\section*{Optimum silicon conductivity for a slow-wave metal--insulator--semiconductor line}

\subsection*{1. Premises and conventions}

A parallel-plate line carries a wave along $z$. The layers are stacked along $x$:
\begin{itemize}
\item oxide, $0<x<h_1$, real permittivity $\varepsilon_1$, no conductivity;
\item doped silicon, $-h_2<x<0$, real permittivity $\varepsilon_2$, conductivity $\sigma>0$;
\item perfectly conducting plates at $x=h_1$ and $x=-h_2$.
\end{itemize}
Both layers have permeability $\mu_0$. The parameters $\sigma,\varepsilon_1,\varepsilon_2$ are uniform in each layer and independent of frequency. Fields do not depend on $y$, so fringing at the edges of a strip is left out of the model. The plates dissipate nothing, hence all attenuation below comes from the silicon.

Fields vary as $e^{st-\gamma z}$ with $s=i\omega$, $\omega>0$, and
\begin{equation}
\gamma=\alpha+i\beta .
\end{equation}
The amplitude falls as $e^{-\alpha z}$ and the phase velocity is $\omega/\beta$. The mode sought has components $H_y,E_x,E_z$, and $\gamma/s$ tends to a finite nonzero value as $s\to0$. This defines the slow-wave branch.

The complex conductivities of the layers are
\begin{equation}
y_1=s\varepsilon_1,\qquad y_2=\sigma+s\varepsilon_2 .
\end{equation}

\subsection*{2. Fields in the layers}

Amp\`ere's law gives, in layer $j$,
\begin{equation}
E_x=\frac{\gamma H_y}{y_j},\qquad E_z=\frac{1}{y_j}\frac{dH_y}{dx}. \label{eq:amp}
\end{equation}
The $y$ component of Faraday's law is
\begin{equation}
-\gamma E_x-\frac{dE_z}{dx}=-s\mu_0H_y .
\end{equation}
Insert (\ref{eq:amp}) and multiply by $-y_j$:
\begin{equation}
\frac{d^2H_y}{dx^2}=\kappa_j^2H_y,\qquad \kappa_j^2=s\mu_0y_j-\gamma^2 . \label{eq:kap}
\end{equation}
At a perfect conductor $E_z=0$, so $dH_y/dx=0$ at both plates. With $H_0$ the field at the interface,
\begin{equation}
H_y=H_0\frac{\cosh\kappa_1(h_1-x)}{\cosh\kappa_1h_1}\ \ (x>0),\qquad
H_y=H_0\frac{\cosh\kappa_2(x+h_2)}{\cosh\kappa_2h_2}\ \ (x<0). \label{eq:H}
\end{equation}
The denominators are nonzero near $s=0$ on this branch, because both $\kappa_jh_j$ then tend to zero.

$H_y$ is continuous at $x=0$, since a finite $\sigma$ carries no surface current. $E_z$ is continuous as well. Differentiating (\ref{eq:H}) and using (\ref{eq:amp}) gives
\begin{equation}
\frac{\kappa_1\tanh\kappa_1h_1}{y_1}+\frac{\kappa_2\tanh\kappa_2h_2}{y_2}=0 . \label{eq:disp}
\end{equation}
This is the dispersion relation of the stated model.

\subsection*{3. A form suited to low frequency}

Set
\begin{equation}
\gamma^2=s^2N,\qquad T(x)=\frac{\tanh x}{x},\qquad T_j=T(\kappa_jh_j).
\end{equation}
Then $\kappa_j\tanh\kappa_jh_j=\kappa_j^2h_jT_j$. From (\ref{eq:kap}),
\begin{equation}
\frac{\kappa_1^2}{y_1}=s\left(\mu_0-\frac{N}{\varepsilon_1}\right),\qquad
\frac{\kappa_2^2}{y_2}=s\left(\mu_0-\frac{sN}{y_2}\right).
\end{equation}
Divide (\ref{eq:disp}) by $s$:
\begin{equation}
G(N,s)\equiv h_1T_1\left(\mu_0-\frac{N}{\varepsilon_1}\right)+h_2T_2\left(\mu_0-\frac{sN}{y_2}\right)=0 . \label{eq:G}
\end{equation}
Solving for the explicit $N$ gives an equivalent form,
\begin{equation}
N=\frac{\mu_0\,(h_1T_1+h_2T_2)}{h_1T_1/\varepsilon_1+s\,h_2T_2/y_2}, \label{eq:fix}
\end{equation}
whose right side still contains $N$ through $T_1$ and $T_2$. It can be iterated.

$T$ is even and analytic at zero, so $T_j$ is an analytic function of $\kappa_j^2$. Also $y_2\to\sigma\neq0$. Thus $G$ is analytic near $s=0$, and
\begin{equation}
\left.\frac{\partial G}{\partial N}\right|_{s=0}=-\frac{h_1}{\varepsilon_1}\neq0 .
\end{equation}
By the implicit function theorem there is one analytic solution $N(s)$ near $s=0$ through the root of $G(N,0)=0$. Since $G$ is real for real $N$ and $s$, the Taylor coefficients of $N(s)$ are real.

\subsection*{4. Expansion to first order in $s$}

The series $\tanh x=x-x^3/3+O(x^5)$ gives
\begin{equation}
T(x)=1-\frac{x^2}{3}+O(x^4).
\end{equation}
The squares of the transverse constants are
\begin{equation}
\kappa_1^2=s^2(\mu_0\varepsilon_1-N),\qquad
\kappa_2^2=s\mu_0\sigma+s^2(\mu_0\varepsilon_2-N).
\end{equation}
Hence
\begin{equation}
T_1=1+O(s^2),\qquad T_2=1-\frac{s\mu_0\sigma h_2^2}{3}+O(s^2),\qquad
\frac{sN}{y_2}=\frac{sN}{\sigma}+O(s^2).
\end{equation}
Substitute in (\ref{eq:G}) and collect powers:
\begin{equation}
\mu_0(h_1+h_2)-\frac{Nh_1}{\varepsilon_1}
-s\left(\frac{Nh_2}{\sigma}+\frac{\mu_0^2\sigma h_2^3}{3}\right)+O(s^2)=0 . \label{eq:first}
\end{equation}
The permittivity $\varepsilon_2$ has dropped out at this order.

\textbf{Order zero.} Setting $s=0$ gives $N(0)=\mu_0\varepsilon_1(h_1+h_2)/h_1$. Write $N(0)=1/v^2$:
\begin{equation}
v=\sqrt{\frac{h_1}{\mu_0\varepsilon_1(h_1+h_2)}} . \label{eq:v}
\end{equation}
Since $h_1<h_1+h_2$, $v$ is below the plane-wave speed $1/\sqrt{\mu_0\varepsilon_1}$ of the oxide.

\textbf{Order one.} Put $N=(1-s\tau)/v^2+O(s^2)$. The terms in $s$ of (\ref{eq:first}) require
\begin{equation}
\frac{h_1\tau}{\varepsilon_1v^2}=\frac{h_2}{\sigma v^2}+\frac{\mu_0^2\sigma h_2^3}{3} .
\end{equation}
Multiply by $\varepsilon_1v^2/h_1$ and use $\mu_0\varepsilon_1v^2/h_1=1/(h_1+h_2)$:
\begin{equation}
\tau=\tau_E+\tau_M,\qquad
\tau_E=\frac{\varepsilon_1h_2}{h_1\sigma},\qquad
\tau_M=\frac{\mu_0\sigma h_2^3}{3(h_1+h_2)} . \label{eq:tau}
\end{equation}
$\tau_E$ is the product of the oxide capacitance per area, $\varepsilon_1/h_1$, and the silicon resistance times area, $h_2/\sigma$. $\tau_M$ comes from the first correction to a uniform magnetic field in the silicon.

\subsection*{5. Speed and attenuation}

For the wave travelling toward positive $z$ take the root $\gamma=s\sqrt N$ with $\sqrt N\to1/v$:
\begin{equation}
\gamma=\frac{s}{v}\left(1-\frac{s\tau}{2}+O(s^2)\right).
\end{equation}
All coefficients are real. With $s=i\omega$, even powers of $s$ are real and odd powers are imaginary, so
\begin{equation}
\beta=\frac{\omega}{v}+O(\omega^3),\qquad
\alpha=\frac{\omega^2\tau}{2v}+O(\omega^4). \label{eq:alpha}
\end{equation}
Written out, the leading attenuation is
\begin{equation}
\alpha_2=\frac{\omega^2}{2v}\left[\frac{\varepsilon_1h_2}{h_1\sigma}+\frac{\mu_0\sigma h_2^3}{3(h_1+h_2)}\right]. \label{eq:a2}
\end{equation}

\subsection*{6. The same result as a transmission line}

Multiply (\ref{eq:first}) by $s$ and use $\gamma^2=s^2N$. To the order kept, $\gamma^2=ZY$ with, for unit width,
\begin{equation}
Z=s\mu_0(h_1+h_2)-\frac{s^2\mu_0^2\sigma h_2^3}{3},\qquad
\frac1Y=\frac{h_1}{s\varepsilon_1}+\frac{h_2}{\sigma}.
\end{equation}
At $s=i\omega$ the second term of $Z$ is a positive series resistance,
\begin{equation}
R_s=\frac{\omega^2\mu_0^2\sigma h_2^3}{3},
\end{equation}
which rises with $\sigma$. The second term of $1/Y$ is a resistance in series with the oxide capacitor, which falls with $\sigma$. The inductance involves the full height $h_1+h_2$, while the capacitance involves the oxide thickness $h_1$. Their product is $1/v^2$.

\subsection*{7. Check by power balance}

Peak amplitudes are used, and all quantities are per unit width. At leading order $H_y=H_0$ throughout. In the silicon, (\ref{eq:amp}) and $\gamma\simeq i\omega/v$ give
\begin{equation}
|E_x|=\frac{\omega|H_0|}{v\sigma}.
\end{equation}
Differentiating (\ref{eq:H}) with $\kappa_2^2\simeq i\omega\mu_0\sigma$ gives
\begin{equation}
|E_z|=\omega\mu_0(x+h_2)|H_0| .
\end{equation}
The mean power dissipated per unit length is
\begin{equation}
P_d=\frac{\sigma}{2}\int_{-h_2}^{0}\left(|E_x|^2+|E_z|^2\right)dx
=\frac{\omega^2|H_0|^2}{2}\left(\frac{h_2}{v^2\sigma}+\frac{\mu_0^2\sigma h_2^3}{3}\right).
\end{equation}
In the oxide $E_x=\gamma H_0/(s\varepsilon_1)\simeq H_0/(v\varepsilon_1)$. The carried power is therefore
\begin{equation}
P=\frac12\,\mathrm{Re}\int E_xH_y^*\,dx=\frac{h_1|H_0|^2}{2v\varepsilon_1}+O(\omega^2).
\end{equation}
The silicon contributes to $P$ at order $\omega^2$, because its leading $E_x$ is in quadrature with $H_y$. Since $P\propto e^{-2\alpha z}$ and $dP/dz=-P_d$, $\alpha=P_d/(2P)$. Inserting the two results reproduces (\ref{eq:a2}). The $\tau_E$ term is the loss of the transverse current, and the $\tau_M$ term is the loss of the longitudinal current.

\subsection*{8. Optimum conductivity}

Hold $\omega,h_1,h_2,\varepsilon_1$ fixed. By (\ref{eq:v}), $v$ does not depend on $\sigma$, so minimising $\alpha_2$ means minimising
\begin{equation}
\tau(\sigma)=\frac{A}{\sigma}+B\sigma,\qquad
A=\frac{\varepsilon_1h_2}{h_1},\qquad B=\frac{\mu_0h_2^3}{3(h_1+h_2)} .
\end{equation}
Completing the square,
\begin{equation}
\tau(\sigma)=2\sqrt{AB}+\left(\sqrt{\frac{A}{\sigma}}-\sqrt{B\sigma}\right)^2 .
\end{equation}
The square vanishes at the single value $\sigma=\sqrt{A/B}$, which is the global minimum:
\begin{equation}
\boxed{\ \sigma_{\mathrm{opt}}=\frac{1}{h_2}\sqrt{\frac{3\varepsilon_1(h_1+h_2)}{\mu_0h_1}}=\frac{\sqrt3}{\mu_0vh_2}\ } \label{eq:opt}
\end{equation}
There $\tau_E=\tau_M$: transverse and longitudinal currents dissipate equal power. The optimum is independent of $\omega$, because both terms of $\alpha_2$ scale as $\omega^2$.

The least leading attenuation is
\begin{equation}
\alpha_{\min}=\frac{\omega^2\sqrt{AB}}{v}
=\frac{\omega^2\mu_0\varepsilon_1h_2^2}{\sqrt3\,h_1}
=\frac{\omega^2h_2^2}{\sqrt3\,v^2(h_1+h_2)} . \label{eq:min}
\end{equation}
At another conductivity $\sigma=r\sigma_{\mathrm{opt}}$,
\begin{equation}
\frac{\alpha_2}{\alpha_{\min}}=\frac12\left(r+\frac1r\right). \label{eq:ratio}
\end{equation}
Halving or doubling $\sigma$ from its optimum therefore multiplies the leading attenuation by $5/4$.

Define the line quality factor as $Q=\beta/(2\alpha)$. At leading order $Q=1/(\omega\tau)$, so the same conductivity maximises it:
\begin{equation}
Q_{\max}=\frac{\sqrt3\,v(h_1+h_2)}{2\omega h_2^2}. \label{eq:Q}
\end{equation}

\subsection*{9. Numerical illustration}

Take an oxide of thickness $h_1=$ 0.2 $\mu$m on a doped epitaxial layer of thickness $h_2=$ 5 $\mu$m over metal, at a frequency of 10 GHz. The model uses an assumed relative permittivity of 4 for the oxide and an assumed value of 12 for the silicon. The second value enters the test against (\ref{eq:disp}), not the optimum (\ref{eq:opt}).

\textbf{Speed.} Equation (\ref{eq:v}) gives $v=$ 2.94 × 10⁷ m/s. The wave is slower than light in vacuum by a factor of 10.2.

\textbf{Conductivity.} Equation (\ref{eq:opt}) gives $\sigma_{\mathrm{opt}}=$ 9380 S/m. The sheet resistance $1/(\sigma_{\mathrm{opt}}h_2)$ is 21.3 $\Omega$. For one carrier type with an assumed mobility $\mu_c$ of 200 cm$^2$/(V\,s), the carrier density $n=\sigma_{\mathrm{opt}}/(q\mu_c)$, with $q$ the elementary charge, is 2.93 × 10¹⁸ cm$^{-3}$.

\textbf{Attenuation.} The two times in (\ref{eq:tau}) are equal at 0.0944 ps each. Equation (\ref{eq:min}) gives $\alpha_{\min}=$ 12.7 Np/m, which is 0.110 dB/mm after multiplication by $20\log_{10}e$. The quality factor from (\ref{eq:Q}) is 84.3.

The total leading attenuation is lowest where the falling loss of the transverse current crosses the rising loss of the longitudinal current, at $\sigma_{\mathrm{opt}}=$ 9380 S/m. The curves show $\alpha_2$ from (\ref{eq:a2}) and its two terms against $\sigma$, with the frequency held at 10 GHz, $h_1$ at 0.2 $\mu$m, $h_2$ at 5 $\mu$m and the relative permittivity of the oxide at 4.

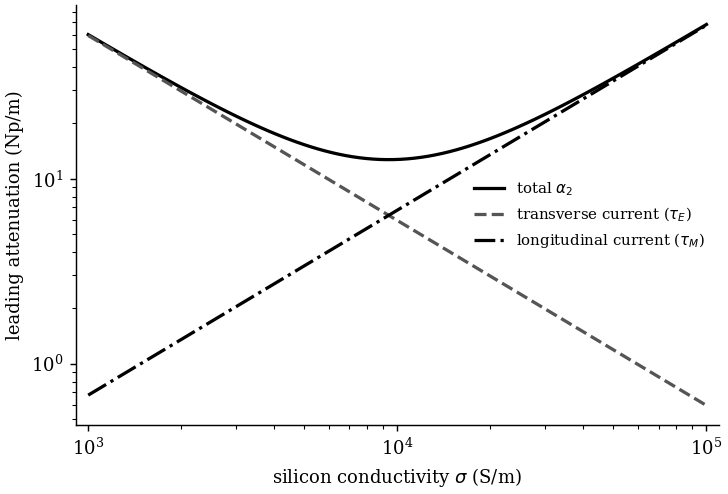

\textbf{Test against the dispersion relation.} Two of the small parameters in the expansion are $\omega\tau=$ 0.0119 and $\omega\mu_0\sigma_{\mathrm{opt}}h_2^2=$ 0.0185. Three iterations of (\ref{eq:fix}), started at $N=1/v^2$ and with $T$ replaced by its Taylor polynomial of degree eight, give a root of (\ref{eq:disp}) to a relative residual below $10^{-8}$, with $\alpha=$ 12.7 Np/m. Its relative difference from $\alpha_{\min}$ is 2.1 × 10⁻⁴ in magnitude.

Now let $\sigma$ vary between $\sigma_{\mathrm{opt}}/2$ and $5\sigma_{\mathrm{opt}}$ at the same frequency and minimise $\mathrm{Re}\,\gamma$, with $\gamma=s\sqrt N$ and $N$ from the first such iterate of (\ref{eq:fix}). The minimum in this range lies at 9380 S/m, within one percent of $\sigma_{\mathrm{opt}}$. For this model line the conductivity for least leading substrate attenuation is thus 9380 S/m.